\section*{Thermal runaway limit of an irradiated sensor}

The leakage current of a biased sensor dissipates power in the sensor itself. If that power rises with temperature, heating and leakage reinforce each other, and a temperature at which the cooling balances the heating need not exist. We derive the condition for its existence, decide which balance is stable, and apply the result to a model silicon sensor whose leakage has been reduced by annealing.

\subsection*{Premises and notation}

Temperatures are absolute unless marked in degrees Celsius. The letter $e$ is the base of the natural logarithm, $q$ is the elementary charge and $k_B$ is Boltzmann's constant. The thermal model rests on four premises.

\begin{enumerate}
\item The sensor has a single temperature $T$ and a constant heat capacity $C$.
\item Heat leaves through a constant thermal resistance $R$ to a coolant at the fixed temperature $T_c$, at the rate $(T-T_c)/R$.
\item The bias voltage $V$ is held constant. The leakage power $P=VI$, with $I$ the leakage current, is dissipated entirely in the sensor, and no other heat source is present.
\item The leakage power grows exponentially with temperature,
\begin{equation}\label{eq:law}
P(T)=P_c\,\exp[\gamma\,(T-T_c)],
\end{equation}
with constants $\gamma>0$ and $P_c>0$.
\end{enumerate}

By this definition $P_c$ is the power that the sensor would dissipate if it were held at the coolant temperature. It does not include the effect of self-heating.

\subsection*{The heat balance}

Conservation of energy equates the rate of change of the stored heat to the power dissipated minus the power removed:
\begin{equation}\label{eq:balance}
C\,\frac{dT}{dt}=P(T)-\frac{T-T_c}{R}.
\end{equation}
We introduce a scaled temperature rise $x$, a dimensionless load $a$ and a thermal time constant $\tau$:
\begin{equation}\label{eq:scaled}
x=\gamma\,(T-T_c),\qquad a=\gamma R P_c,\qquad \tau=RC.
\end{equation}
Multiply Eq.~\eqref{eq:balance} by $\gamma R$. The left side becomes $\tau\,dx/dt$, the heating term becomes $ae^{x}$ by Eq.~\eqref{eq:law}, and the cooling term becomes $x$. Hence
\begin{equation}\label{eq:ode}
\tau\,\frac{dx}{dt}=ae^{x}-x=e^{x}\,[a-g(x)],\qquad g(x)=xe^{-x}.
\end{equation}
The heat capacity enters through $\tau$ alone, so it sets the time scale and has no influence on whether a steady state exists.

\subsection*{Existence of a steady state}

A steady state has $dx/dt=0$. The factor $e^{x}$ in Eq.~\eqref{eq:ode} is positive, so the steady states are the solutions of
\begin{equation}\label{eq:steady}
g(x)=xe^{-x}=a.
\end{equation}
Since $a>0$, any solution has $x>0$: the sensor is warmer than the coolant. The derivative of $g$ is
\begin{equation}
g'(x)=(1-x)\,e^{-x},
\end{equation}
which is positive for $x<1$ and negative for $x>1$. Thus $g$ rises strictly from $g(0)=0$ to its maximum $g(1)=1/e$, and then falls strictly towards zero as $x\to\infty$. A continuous, strictly monotonic function takes each intermediate value once, which leaves three cases.

\begin{itemize}
\item For $a<1/e$ there are two solutions, $x_-<1<x_+$.
\item For $a=1/e$ they merge into the single solution $x=1$.
\item For $a>1/e$ there is no solution.
\end{itemize}

Under the four premises, a steady state therefore exists if and only if
\begin{equation}\label{eq:limit}
\boxed{\;\gamma R P_c\le\frac{1}{e}\;}
\end{equation}
At the limit $x=1$, and Eqs.~\eqref{eq:scaled} and \eqref{eq:law} give the sensor temperature $T_*$ and the leakage power $P_*$ there:
\begin{equation}\label{eq:critical}
T_*-T_c=\frac{1}{\gamma},\qquad P_*=eP_c=\frac{1}{\gamma R}.
\end{equation}
The sensor is then $1/\gamma$ warmer than the coolant, whatever the separate values of $R$ and $P_c$, and self-heating has multiplied its leakage by $e$. The slope of the heating curve at this point is $dP/dT=\gamma P_*=1/R$, so the heating curve is tangent to the cooling line.

Below the limit, write Eq.~\eqref{eq:steady} as $(-x)e^{-x}=-a$. The Lambert function is defined by $W(z)e^{W(z)}=z$ and has two real branches for $-1/e<z<0$, with $W_0>-1>W_{-1}$. The two steady states are therefore
\begin{equation}\label{eq:lambert}
x_-=-W_0(-a),\qquad x_+=-W_{-1}(-a),
\end{equation}
with temperature rises $x_\pm/\gamma$ and powers $P_c\,e^{x_\pm}$.

\subsection*{Stability and runaway}

By Eq.~\eqref{eq:ode}, $dx/dt$ has the sign of $a-g(x)$. For $a<1/e$ this sign is positive below $x_-$, negative between $x_-$ and $x_+$, and positive above $x_+$. A sensor that starts anywhere below $x_+$, in particular at the coolant temperature, thus settles at $x_-$. A sensor that starts above $x_+$ heats without bound, although Eq.~\eqref{eq:limit} is satisfied. The lower solution is the operating point, and the upper one is the threshold that a temperature excursion must not cross.

To find the rate of settling, put $x=x_s+\delta$, with $x_s$ either steady state, and keep the first order in $\delta$. Using $ae^{x_s}=x_s$ we obtain
\begin{equation}\label{eq:linear}
\tau\,\frac{d\delta}{dt}=(ae^{x_s}-1)\,\delta=-(1-x_s)\,\delta.
\end{equation}
A small disturbance of the operating point decays with the time constant $\tau/(1-x_-)$, which diverges as $a$ approaches $1/e$. At $a=1/e$ the difference $a-g(x)$ is positive on both sides of $x=1$, so any upward displacement grows. Stable operation consequently requires the strict inequality in Eq.~\eqref{eq:limit}.

For $a>1/e$, the bound $g\le 1/e$ gives $\tau\,dx/dt\ge(a-1/e)\,e^{x}>0$. Separating the variables in Eq.~\eqref{eq:ode} and starting from $x=0$, we find that the model temperature diverges at the finite time
\begin{equation}\label{eq:time}
t_\infty=\tau\int_0^\infty\frac{dx}{ae^{x}-x}
\le\frac{\tau}{a-1/e}\int_0^\infty e^{-x}\,dx=\frac{\tau}{a-1/e}.
\end{equation}
This unbounded rise is the thermal runaway.

\subsection*{Margins}

The load $a$ is proportional to both $R$ and $P_c$. At fixed $\gamma$, the limit is reached when either is multiplied by the factor
\begin{equation}\label{eq:margin}
M=\frac{1}{ea},\qquad\text{so that}\qquad R_{\max}=MR=\frac{1}{e\gamma P_c}.
\end{equation}

Next let the coolant temperature change while the function $P(T)$ stays the same. Differentiating the steady balance $T-T_c=RP(T)$ gives $dT-dT_c=\gamma RP\,dT$. At the operating point $\gamma RP=x_-$, and so
\begin{equation}\label{eq:gain}
\frac{dT}{dT_c}=\frac{1}{1-x_-}.
\end{equation}
A slow drift of the coolant thus reaches the sensor amplified. A finite rise $\Delta T_c$ multiplies $P_c$ by $\exp(\gamma\,\Delta T_c)$, and this factor may not exceed $M$:
\begin{equation}\label{eq:coolant}
\Delta T_c\le\Delta T_{\max}=\frac{\ln M}{\gamma}.
\end{equation}

Finally, relax the third premise by adding a constant power $P_0$, such as that of a readout chip, which leaves through the same resistance. The right side of Eq.~\eqref{eq:balance} becomes $P(T)-(T-T_c-RP_0)/R$, which is the original expression with the coolant warmer by $RP_0$. The condition for a steady state becomes
\begin{equation}\label{eq:readout}
\gamma RP_c\,\exp(\gamma RP_0)\le\frac{1}{e},
\qquad\text{that is,}\qquad P_0\le\frac{\Delta T_{\max}}{R}.
\end{equation}
At this limit the sensor is $RP_0+1/\gamma$ warmer than the coolant. From here on we set $P_0=0$ unless stated otherwise.

\subsection*{The coefficient $\gamma$ and the effect of annealing}

To obtain $\gamma$ we model the leakage as generation at radiation-induced defects, with these premises.

\begin{itemize}
\item The sensor, of area $A$ and thickness $d$, is fully depleted. Every generated pair is collected without multiplication, and no other current flows.
\item The defects have a uniform density $N_t$ and a single level at the intrinsic Fermi energy. Electrons and holes share one capture cross-section $\sigma$, independent of temperature and field, and one thermal velocity $v\propto T^{1/2}$.
\item The bands are parabolic and nondegenerate, with constant masses and a constant gap $E_g$. The intrinsic density is then $n_i\propto T^{3/2}\exp(-E_g/2k_BT)$.
\item Annealing multiplies $N_t$ by a factor $f$ between 0 and 1 and changes nothing else. During operation $N_t$ is constant.
\end{itemize}

For such a level, the Shockley--Read--Hall net generation rate per volume at electron and hole densities $n$ and $p$ is
\begin{equation}
G=\sigma vN_t\,\frac{n_i^2-np}{n+p+2n_i}.
\end{equation}
Full depletion means that we set $n=p=0$, which leaves $G=\sigma vN_tn_i/2$. Each pair sends one charge $q$ through the external circuit, so $I=qGAd$. Collecting the temperature factors of $v$ and $n_i$ gives the generation power, normalised to its value $P_c$ at the coolant temperature:
\begin{equation}\label{eq:gen}
P_g(T)=P_c\left(\frac{T}{T_c}\right)^{2}
\exp\!\left[T_A\left(\frac{1}{T_c}-\frac{1}{T}\right)\right],
\qquad T_A=\frac{E_g}{2k_B}.
\end{equation}
We choose $\gamma$ so that Eq.~\eqref{eq:law} matches this function in value and slope at $T_c$. In terms of the logarithmic slope $\Gamma$,
\begin{equation}\label{eq:gamma}
\Gamma(T)=\frac{d\ln P_g}{dT}=\frac{2}{T}+\frac{T_A}{T^2},
\qquad \gamma=\Gamma(T_c).
\end{equation}
The defect density appears in $P_c$ as a factor and is absent from $\gamma$. Annealing therefore multiplies $a$ by $f$ and leaves the critical rise $1/\gamma$ unchanged. A sensor that is beyond the limit, with $M<1$, gains a stable operating point if $f<M$.

\subsection*{The limit for the full generation law}

The effect of replacing $P_g$ by an exponential can be found by solving the steady balance with $P_g$ itself. That balance reads $R=h(T)$, where
\begin{equation}
h(T)=\frac{T-T_c}{P_g(T)},\qquad
h'(T)=\frac{1-(T-T_c)\,\Gamma(T)}{P_g(T)}.
\end{equation}
The function $h$ is zero at $T_c$, is positive above it, and tends to zero at large $T$, where $P_g$ grows as $T^2$. With $\theta=T-T_c$, the condition $h'=0$ is $\theta\,(2T+T_A)=T^2$, which reduces to $\theta^2+T_A\theta-T_c^2=0$. The single positive root locates the maximum of $h$:
\begin{equation}\label{eq:theta}
\theta_g=\tfrac12\left(\sqrt{T_A^2+4T_c^2}-T_A\right).
\end{equation}
A steady state exists when $R$ does not exceed this maximum. Multiplication by $\gamma P_c$ turns that condition into
\begin{equation}\label{eq:ag}
a\le a_g=\gamma\theta_g\left(\frac{T_c}{T_c+\theta_g}\right)^{2}
\exp\!\left[-\frac{T_A\theta_g}{T_c\,(T_c+\theta_g)}\right].
\end{equation}
Because $\Gamma$ decreases with temperature, integrating it from $T_c$ gives $P_g(T)<P(T)$ for $T>T_c$. Hence $\gamma P_c\,h>g(x)$ for every $x>0$, and $a_g>1/e$. Equation~\eqref{eq:limit} is thus also a sufficient condition for a steady state under the full generation law.

\subsection*{Numerical illustration}

Take a silicon sensor of area $4\,\mathrm{cm^2}$ and thickness $0.15\,\mathrm{mm}$, biased at $800\,\mathrm{V}$, with the coolant at $-10\,^{\circ}\mathrm{C}$ ($T_c=263.15\,\mathrm{K}$). For the constant gap we use the compiled value $E_g=1.12\,\mathrm{eV}$ at $300\,\mathrm{K}$ (Wing 2021). Three parameters are assumed: a thermal resistance $R=10\,\mathrm{K/W}$, a leakage current per volume before annealing of $150\,\mathrm{mA/cm^3}$ at $293.15\,\mathrm{K}$, and an annealing factor $f=0.5$. The results belong to this model sensor.

Equations~\eqref{eq:gen} and \eqref{eq:gamma} give $T_A=6499\,\mathrm{K}$ and $\gamma=0.101\,\mathrm{K^{-1}}$. At the limit the sensor is $1/\gamma=9.86\,\mathrm{K}$ warmer than the coolant and dissipates $P_*=0.986\,\mathrm{W}$, so $P_c$ may not exceed $0.363\,\mathrm{W}$. By Eq.~\eqref{eq:gen}, cooling from $293.15\,\mathrm{K}$ to $T_c$ multiplies the current by $0.0644$, which leads to the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
 & before annealing & after annealing \\
\hline
Current at $T_c$ (mA) & 0.579 & 0.290 \\
$P_c$ (W) & 0.463 & 0.232 \\
$a=\gamma RP_c$ & 0.470 & 0.235 \\
$M=1/(ea)$ & 0.782 & 1.56 \\
$R_{\max}$ (K/W) & 7.82 & 15.6 \\
\hline
\end{tabular}
\end{center}

Before annealing, $a$ exceeds $1/e=0.368$ and the sensor runs away, with $t_\infty=5.69\,\tau$ from Eq.~\eqref{eq:time}. A stable state requires $f<0.782$, which the assumed annealing achieves.

After annealing, Eq.~\eqref{eq:lambert} gives $x_-=0.326$ and $x_+=2.27$. The sensor settles $3.21\,\mathrm{K}$ above the coolant, at $-6.8\,^{\circ}\mathrm{C}$, and dissipates $0.321\,\mathrm{W}$. With the exponential law it recovers from any excursion that stays less than $22.3\,\mathrm{K}$ above the coolant, and a slow coolant drift is amplified by the factor $1.48$. By Eqs.~\eqref{eq:coolant} and \eqref{eq:readout}, it reaches the limit if the coolant warms by $4.41\,\mathrm{K}$ or, alternatively, if a constant power of $0.441\,\mathrm{W}$ is added.

The plot below compares the exponential heating law $P(T)$ for three values of $P_c$ with the cooling line $(T-T_c)/R$, at fixed $R=10\,\mathrm{K/W}$ and $T_c=263.15\,\mathrm{K}$. Before annealing the heating exceeds the cooling at every temperature, while at the limit, $P_c=0.363\,\mathrm{W}$, the heating curve touches the line at a rise of $1/\gamma=9.86\,\mathrm{K}$. After annealing it crosses the line twice, at the stable operating point $3.21\,\mathrm{K}$ above the coolant and at the runaway threshold $22.3\,\mathrm{K}$ above it.

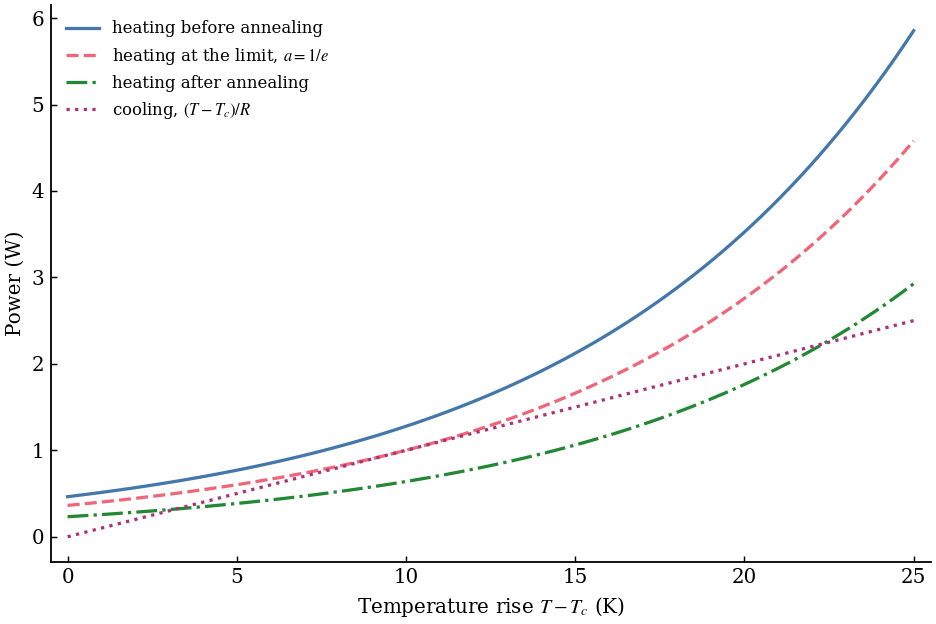

For the full generation law, Eqs.~\eqref{eq:theta} and \eqref{eq:ag} give a critical rise $\theta_g=10.6\,\mathrm{K}$ and a critical load $a_g=0.382$, which is $3.8\,\%$ above $1/e$. With either law, the model sensor has no steady state before annealing and has one after it.